\section*{Question}

\textbf{Where does the oxidation-induced stacking-fault ring sit, and why is it set by $v/G$?}

Take a silicon crystal of diameter 150 mm, pulled at $v=0.8$ mm/min. The axial temperature gradient at the growth interface rises from the axis to the surface as
\begin{equation}
G(r)=G_0\left(1+b\,\frac{r^2}{R^2}\right),
\label{eq:G}
\end{equation}
where $R$ is the crystal radius and $b=0.4$. I am told to place the ring of oxidation-induced stacking faults where $v/G$ has a certain value $x_{\rm ring}$. Why should the ratio of a speed to a gradient select a radius? What is that radius, and at which pull rates does the ring disappear? I would like a model small enough to solve by hand.

\section*{Answer}

Two sites and two kinds of point defect suffice. They give $x_{\rm ring}$ in closed form, and for $b>0$ they put the ring at
\begin{equation}
r_{\rm ring}=R\sqrt{\frac{1}{b}\left(\frac{v}{x_{\rm ring}G_0}-1\right)},
\qquad
x_{\rm ring}G_0\le v\le x_{\rm ring}G_0(1+b).
\label{eq:ring}
\end{equation}

\subsection*{Premises}

Let $z$ be the distance from a flat growth interface into the crystal. Growth is steady, the crystal moves towards $+z$ at the pull rate $v>0$, and $G=-\partial T/\partial z$ at $z=0$ is positive. The model rests on four premises.

\begin{enumerate}
\item Vacancies and self-interstitials, with concentrations $C_V$ and $C_I$, are carried with the crystal and diffuse along $z$ with constant diffusivities $D_V$ and $D_I$. Radial diffusion is set to zero, so each radius is an independent column with its own $G(r)$.
\item The interface, at the melting temperature $T_m$, holds the concentrations at their equilibrium values $C_V^m$ and $C_I^m$. Inside the crystal the defects are created and destroyed in pairs, and there is no other source or sink.
\item Recombination is fast enough to keep the product $C_VC_I$ at its equilibrium value, which is proportional to $\exp(-2E/k_BT)$. Here $E$ is the mean of the two formation energies.
\item Oxidation produces the ring where the vacancy concentration that survives recombination has a prescribed value $C_*$.
\end{enumerate}

The parameters are taken to satisfy
\begin{equation}
\Delta\equiv C_V^m-C_I^m>0,\qquad D_IC_I^m>D_VC_V^m,\qquad 0<C_*<\Delta .
\label{eq:ineq}
\end{equation}
The first inequality makes drift favour vacancies, and the second makes diffusion favour interstitials.

For the temperature in a column take $1/T=1/T_m+Gz/T_m^2$, which has the slope $-G$ at the interface. Premise 3 then reads
\begin{equation}
C_VC_I=C_V^mC_I^m\,e^{-2z/\ell},\qquad
\ell=\frac{1}{\beta G},\qquad
\beta=\frac{E}{k_BT_m^2}.
\label{eq:ell}
\end{equation}
The gradient thus sets the length $\ell$ over which the defects recombine: a steeper gradient gives a shorter length.

\subsection*{The two-site model}

Replace each column by two sites joined by one link of length $\ell$. Site 0 is the interface and holds $C_V^m$ and $C_I^m$. Site 1 stands for the cold crystal, where the product in \eqref{eq:ell} is given its large-$z$ limit of zero. Its concentrations $n_V$ and $n_I$ therefore obey
\begin{equation}
n_V\ge0,\qquad n_I\ge0,\qquad n_Vn_I=0 .
\label{eq:cold}
\end{equation}

Define the flux along the link as drift of the concentration at site 0 plus diffusion down the difference between the sites. For species $j=V,I$ the flux into site 1 is then $vC_j^m+D_j(C_j^m-n_j)/\ell$. The moving crystal carries $vn_j$ out of site 1, and recombination removes the same number $Q$ of each species per unit area and time. The two steady-state balances are
\begin{equation}
\left(v+\frac{D_V}{\ell}\right)(C_V^m-n_V)=Q=\left(v+\frac{D_I}{\ell}\right)(C_I^m-n_I).
\label{eq:balance}
\end{equation}
Each species has a supply $(v+D_j/\ell)\,C_j^m$. By \eqref{eq:cold}, $Q$ equals the smaller of the two supplies, and the species with the larger supply survives.

Now insert $1/\ell=\beta G$, divide by $G$, and define
\begin{equation}
x=\frac{v}{G},\qquad x_V=\beta D_V,\qquad x_I=\beta D_I .
\end{equation}
The balance becomes $(x+x_V)(C_V^m-n_V)=(x+x_I)(C_I^m-n_I)$. The pull rate and the gradient have merged into one variable, because the drift speed is $v$ while the diffusion speeds $D_j/\ell$ are proportional to $G$. This answers your first question. Collecting the unknowns on the left gives
\begin{equation}
(x+x_V)\,n_V-(x+x_I)\,n_I=\Delta\,(x-x_c),
\label{eq:linear}
\end{equation}
with the critical ratio
\begin{equation}
x_c=\frac{E}{k_BT_m^2}\,\frac{D_IC_I^m-D_VC_V^m}{C_V^m-C_I^m},
\label{eq:xc}
\end{equation}
which is positive by \eqref{eq:ineq}.

Both coefficients on the left of \eqref{eq:linear} are positive, so the sign of $x-x_c$ decides which concentration in \eqref{eq:cold} vanishes. In terms of the surviving excess $n=n_V-n_I$, the solution is
\begin{equation}
n(x)=
\begin{cases}
\Delta\,\dfrac{x-x_c}{x+x_V}, & x\ge x_c\quad(n_V=n,\ n_I=0),\\[2ex]
\Delta\,\dfrac{x-x_c}{x+x_I}, & x\le x_c\quad(n_I=-n,\ n_V=0).
\end{cases}
\label{eq:n}
\end{equation}
The two branches meet at $n(x_c)=0$. Their slopes are $\Delta(x_c+x_j)/(x+x_j)^2$, with $j=V$ and $j=I$ respectively, so $n$ increases strictly with $x$. It tends to $\Delta$ as $x\to\infty$.

\subsection*{Locating the ring}

Since $0<C_*<\Delta$, the equation $n(x)=C_*$ has one root, and it lies on the vacancy branch. Solving $\Delta(x-x_c)=C_*(x+x_V)$ gives
\begin{equation}
x_{\rm ring}=\frac{\Delta\,x_c+C_*x_V}{\Delta-C_*}
=x_c+\frac{C_*\,(x_c+x_V)}{\Delta-C_*}>x_c .
\label{eq:xring}
\end{equation}
Across the crystal, $x(r)=v/G(r)$ falls monotonically from $v/G_0$ on the axis to $v/[G_0(1+b)]$ at the edge. By \eqref{eq:G}, the condition $x(r)=x_{\rm ring}$ is
\begin{equation}
1+b\,\frac{r^2}{R^2}=\frac{v}{x_{\rm ring}G_0},
\label{eq:cond}
\end{equation}
and its non-negative root is \eqref{eq:ring}. The root lies in $0\le r\le R$ when $v$ lies between
\begin{equation}
v_0=x_{\rm ring}G_0\qquad\text{and}\qquad v_R=x_{\rm ring}G_0(1+b).
\label{eq:limits}
\end{equation}
At $v_0$ the ring has shrunk to the centre, and at lower pull rates $n<C_*$ over the whole cross-section. At $v_R$ it leaves through the edge, and at higher pull rates $n>C_*$ over the whole cross-section.

Putting $x_c$ in place of $x_{\rm ring}$ in \eqref{eq:ring} gives the radius $r_c$ at which neither species survives. Because $x_{\rm ring}>x_c$, the ring lies inside this circle, on the vacancy side.

\subsection*{Numbers}

Your data are $R=75$ mm, $b=0.4$ and $v=0.8$ mm/min. The following are assumed parameters of a silicon-like model crystal, and the results that depend on them are the model's.

\begin{center}
\begin{tabular}{ll}
\hline
Assumed parameter & Value\\
\hline
$T_m$ & 1700 K\\
$E$ & 4 eV\\
$C_V^m$ & 650 $\mu$m$^{-3}$\\
$C_I^m$ & 500 $\mu$m$^{-3}$\\
$D_V$ & 0.3 mm$^2$/min\\
$D_I$ & 3 mm$^2$/min\\
$C_*$ & 10 $\mu$m$^{-3}$\\
$G_0$ & 4.5 K/mm\\
\hline
\end{tabular}
\end{center}

They satisfy \eqref{eq:ineq} and give $\Delta=150\ \mu$m$^{-3}$ and $\beta=0.0161$ K$^{-1}$. In units of mm$^2$/(K\,min), the ratios are $x_V=0.00482$, $x_I=0.0482$, $x_c=0.1397$ and $x_{\rm ring}=0.1501$. The ring therefore exists between $v_0=0.675$ mm/min and $v_R=0.945$ mm/min. Your pull rate lies in this window, with $v/v_0=1.185$, and
\begin{equation}
r_{\rm ring}=51.0\ \text{mm},\qquad r_c=61.9\ \text{mm}.
\end{equation}

The radial profile from \eqref{eq:n} has a vacancy core, the ring, and an interstitial rim:

\begin{center}
\begin{tabular}{lcccc}
\hline
Position & $r$ (mm) & $G$ (K/mm) & $x$ (mm$^2$/(K\,min)) & $n$ ($\mu$m$^{-3}$)\\
\hline
axis & 0 & 4.50 & 0.178 & 31.3\\
$R/2$ & 37.5 & 4.95 & 0.162 & 19.7\\
ring & 51.0 & 5.33 & 0.150 & 10.0\\
$r_c$ & 61.9 & 5.73 & 0.140 & 0\\
edge & 75.0 & 6.30 & 0.127 & -10.9\\
\hline
\end{tabular}
\end{center}

The radius can be checked directly in \eqref{eq:balance}. At the ring the link has the length $\ell=11.7$ mm, so $v+D_V/\ell=0.8257$ mm/min and $v+D_I/\ell=1.0569$ mm/min. The second speed is 1.28 times the first. With $n_V=C_*$ and $n_I=0$, the balance requires this ratio to be $(C_V^m-C_*)/C_I^m=1.28$, and the two agree.

The surviving excess $n$ from \eqref{eq:n} is plotted against radius for three pull rates, with $G_0=4.5$ K/mm and $b=0.4$ held fixed. At your $v=0.8$ mm/min it falls through $C_*$ at $r_{\rm ring}$ and through zero at $r_c$, beyond which interstitials survive. A faster pull raises the whole profile, so the crossing with $C_*$ moves from the axis at $v_0=0.675$ mm/min to the edge at $v_R=0.945$ mm/min.

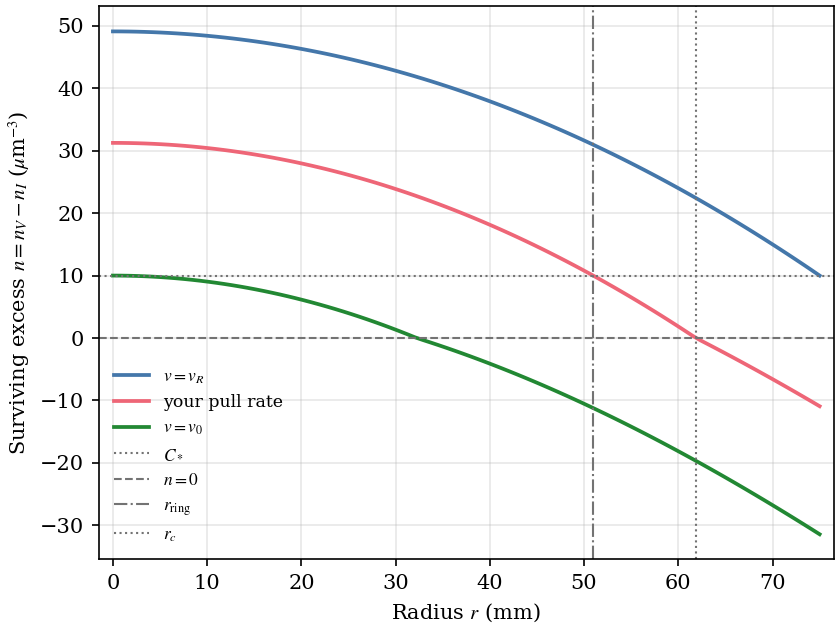

\subsection*{How the ring moves and how wide it is}

Squaring \eqref{eq:ring} shows that the fraction of the cross-section enclosed by the ring is linear in the pull rate:
\begin{equation}
\frac{r_{\rm ring}^2}{R^2}=\frac{v-v_0}{v_R-v_0}.
\label{eq:area}
\end{equation}
With $G_0$ and $b$ held fixed, the model gives:

\begin{center}
\begin{tabular}{ccc}
\hline
$v$ (mm/min) & $r_{\rm ring}$ (mm) & $r_{\rm ring}^2/R^2$\\
\hline
0.70 & 22.7 & 0.092\\
0.75 & 39.4 & 0.277\\
0.80 & 51.0 & 0.462\\
0.85 & 60.3 & 0.647\\
0.90 & 68.4 & 0.832\\
\hline
\end{tabular}
\end{center}

Logarithmic differentiation of \eqref{eq:ring} gives the sensitivity
\begin{equation}
\frac{\partial\ln r_{\rm ring}}{\partial\ln v}
=-\frac{\partial\ln r_{\rm ring}}{\partial\ln G_0}
=\frac{v}{2(v-v_0)} .
\end{equation}
It equals 3.21 at your pull rate and diverges as $v\to v_0$, where the ring closes as $\sqrt{v-v_0}$.

To give the ring a width, extend premise 4 so that faults form for $C_1\le n\le C_2$, with $0<C_1<C_2<\Delta$. Equation \eqref{eq:xring} maps these thresholds to ratios $x_1<x_2$, and \eqref{eq:ring} maps the ratios to radii $r_1>r_2$. As long as both circles lie in the crystal, the band between them has the area
\begin{equation}
\pi(r_1^2-r_2^2)=\frac{\pi R^2v}{bG_0}\left(\frac1{x_1}-\frac1{x_2}\right).
\end{equation}
For assumed thresholds $C_1=5\ \mu$m$^{-3}$ and $C_2=15\ \mu$m$^{-3}$, it extends from 44.5 mm to 56.7 mm and covers 38.6 cm$^2$.

\subsection*{Comparison with the general statement}

The step from \eqref{eq:cond} to \eqref{eq:ring} makes no use of the form of \eqref{eq:n}. Suppose that in any model of independent columns the surviving excess is a strictly increasing function $n=f(v/G)$ that takes the value $C_*$. Then $x_{\rm ring}=f^{-1}(C_*)$ is the same in every column, and the parabolic gradient \eqref{eq:G} with $b>0$ gives \eqref{eq:ring}, \eqref{eq:limits} and \eqref{eq:area}. The two-site model is a case in which $f$ and its inverse are elementary.

The dependence on $v/G$ persists when the two sites are replaced by a continuous column under the same premises. Pair creation and recombination leave $C_V-C_I$ unchanged, so the net flux
\begin{equation}
J=v(C_V-C_I)-D_V\frac{dC_V}{dz}+D_I\frac{dC_I}{dz}
\end{equation}
is independent of $z$. Require the concentrations to become uniform far from the interface, so that $J=vn$. With $s=z/\ell$, division by $G$ gives
\begin{equation}
x(C_V-C_I)-x_V\frac{dC_V}{ds}+x_I\frac{dC_I}{ds}=xn,
\qquad C_VC_I=C_V^mC_I^m\,e^{-2s}.
\label{eq:cont}
\end{equation}
The boundary values at $s=0$ contain neither $v$ nor $G$, so columns with equal $x$ obey the same equations and boundary conditions.

The profiles $C_V=C_V^me^{-s}$ and $C_I=C_I^me^{-s}$ satisfy the boundary values and the product condition, and they have $n=0$. They turn the left side of the flux equation in \eqref{eq:cont} into $\Delta(x-x_c)e^{-s}$, so they solve it at $x=x_c$. The continuous column thus has a defect-free solution at the same critical ratio \eqref{eq:xc} as the two-site model. The offset $x_{\rm ring}-x_c$ in \eqref{eq:xring} was derived from the two-site balance and is a result of that model.

For any $f$ of the stated kind, all defect parameters enter the ring radius through the single speed $v_0=x_{\rm ring}G_0$. Two conclusions for your crystal therefore hold independently of the assumed values. The pull rates at which the ring leaves the edge and closes at the centre stand in the ratio $v_R/v_0=1+b=1.4$. At $v=0.8$ mm/min the ring lies within the crystal if and only if $x_{\rm ring}G_0$ is between $v/(1+b)=0.571$ mm/min and $v$.